Alternating gas and surface solvers: the assumption of a laterally uniform error

Statement

A gas film with mass-transfer coefficient h feeds a surface with first-order rate constant k, and Da = k/h. The surface solver computes the flux J = kc from the previous surface concentration c. The gas solver returns the surface concentration c′ that this flux produces, and c is replaced by (1 − w)c + wc′.

If the error in c is uniform along the surface, the iteration converges from any start if and only if 0 < w < 2/(1 + Da), which for w = 1 means Da < 1. The choice w₀ = 1/(1 + Da) removes the error in one step.

Dropping uniformity leaves the convergence limit unchanged but moves the optimum. In a film of thickness δ, each step multiplies an error component cos(qx) by

λ(s) = 1 − w[1 + Da g(s)], with g(s) = (tanh s)/s and s = qδ. (1)

If the retained components span 0 ≤ s ≤ S, the smallest attainable worst-case factor ρ and its weight w* are

ρ = Da[1 − g(S)]/(2 + Da[1 + g(S)]), w* = (1 + ρ)w₀. (2)

For small S the first correction is

w*/w₀ − 1 = ρ ≈ Da S²/[6(1 + Da)]. (3)

Premises

The precursor is dilute and diffuses steadily, without gas-phase reaction, through a stagnant film 0 < z < δ, 0 < x < L. Its diffusivity D and the rate constant k are constant, and h = D/δ. The concentration c₀(x) is prescribed at z = δ, and the side walls are impermeable. Both solvers retain the components q = mπ/L with m = 0, …, M, so S = Mπδ/L.

Proof

Uniformity enters through the film law J = h(c₀ − c′). It gives c′ = c₀ − Da c, the fixed point c = c₀/(1 + Da) and the error factor 1 − w(1 + Da), from which the uniform result follows.

Without uniformity, a surface error ε cos(qx) produces a gas-phase error u that obeys Laplace's equation, with u = 0 at z = δ and D ∂u/∂z = kε cos(qx) at z = 0. The solution is

u = −kε cos(qx) sinh[q(δ − z)]/[Dq cosh(qδ)].

At the surface u = −Da g(s) ε cos(qx), and relaxation gives (1).

Since dg/ds = (2s − sinh 2s)/(2s² cosh² s) < 0, g falls from g(0) = 1 towards zero. Hence λ < 1 for all w > 0, and the uniform component is the first to reach −1. It therefore sets the same limit as before.

The largest |λ| is the greater of λ(S), which falls with w, and −λ(0), which rises. It is least where the two are equal, which gives (2). Inserting g ≈ 1 − s²/3 gives (3). At w = w₀, (1) becomes

λ = Da[1 − g(s)]/(1 + Da) ≈ Da s²/[3(1 + Da)]. (4)

Size in a model of GaAs growth

For trimethylgallium in a carrier gas, assume the model parameters D = 2 cm²/s, k = 40 cm/s, δ = 1 cm and L = 10 cm, and take M = 20. Then Da = 20. Growth is transport-limited: the mean flux is 95.2% of its value for infinite k. Convergence requires w < 0.0952, and w₀ = 0.0476.

At w₀ the longest nonuniform component, s = 0.314, has λ = 0.0301 instead of zero; the leading term of (4) gives 0.0313. The shortest has S = 6.28, which exceeds one, so the unexpanded formulas are used. Its factor at w₀ is 0.801, whereas (2) gives ρ = 0.668 at w* = 0.0794, which is 67% above w₀.

Reducing every error component by a factor of 10000 thus takes 42 steps at w₀ and 23 steps at w* in this model, against one step for a uniform error at w₀.

The weight w is varied in the figure, which shows the largest |λ| at Da = 20 and δ/L = 0.1 for a uniform error and for M = 5 and M = 20. As more components are retained, the minimum moves from zero at w₀ up the rising branch set by the uniform component, reaching ρ = 0.668 at w* = 0.0794 for M = 20. All three curves share this branch and therefore cross one at the same limit, w = 0.0952.

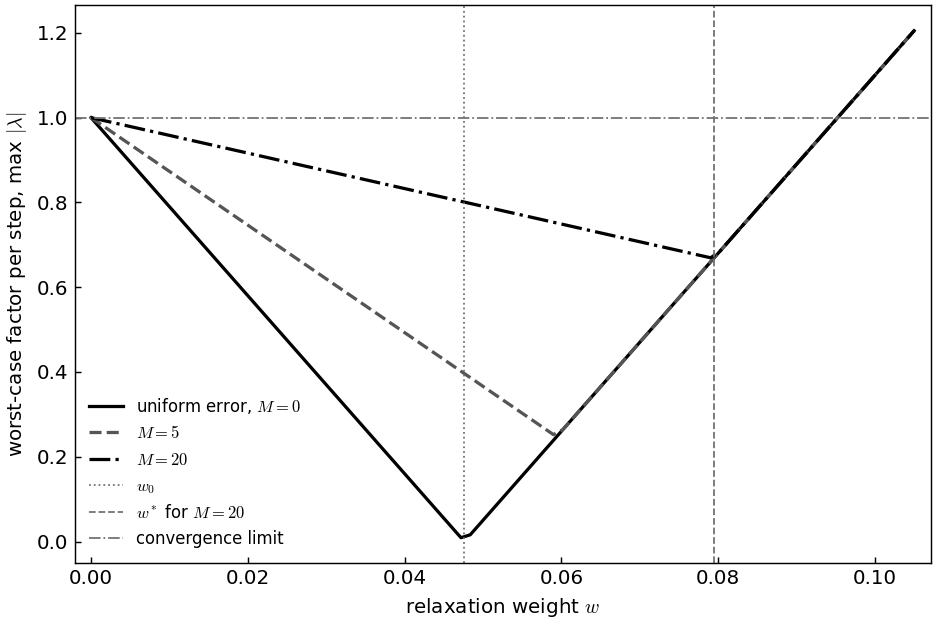

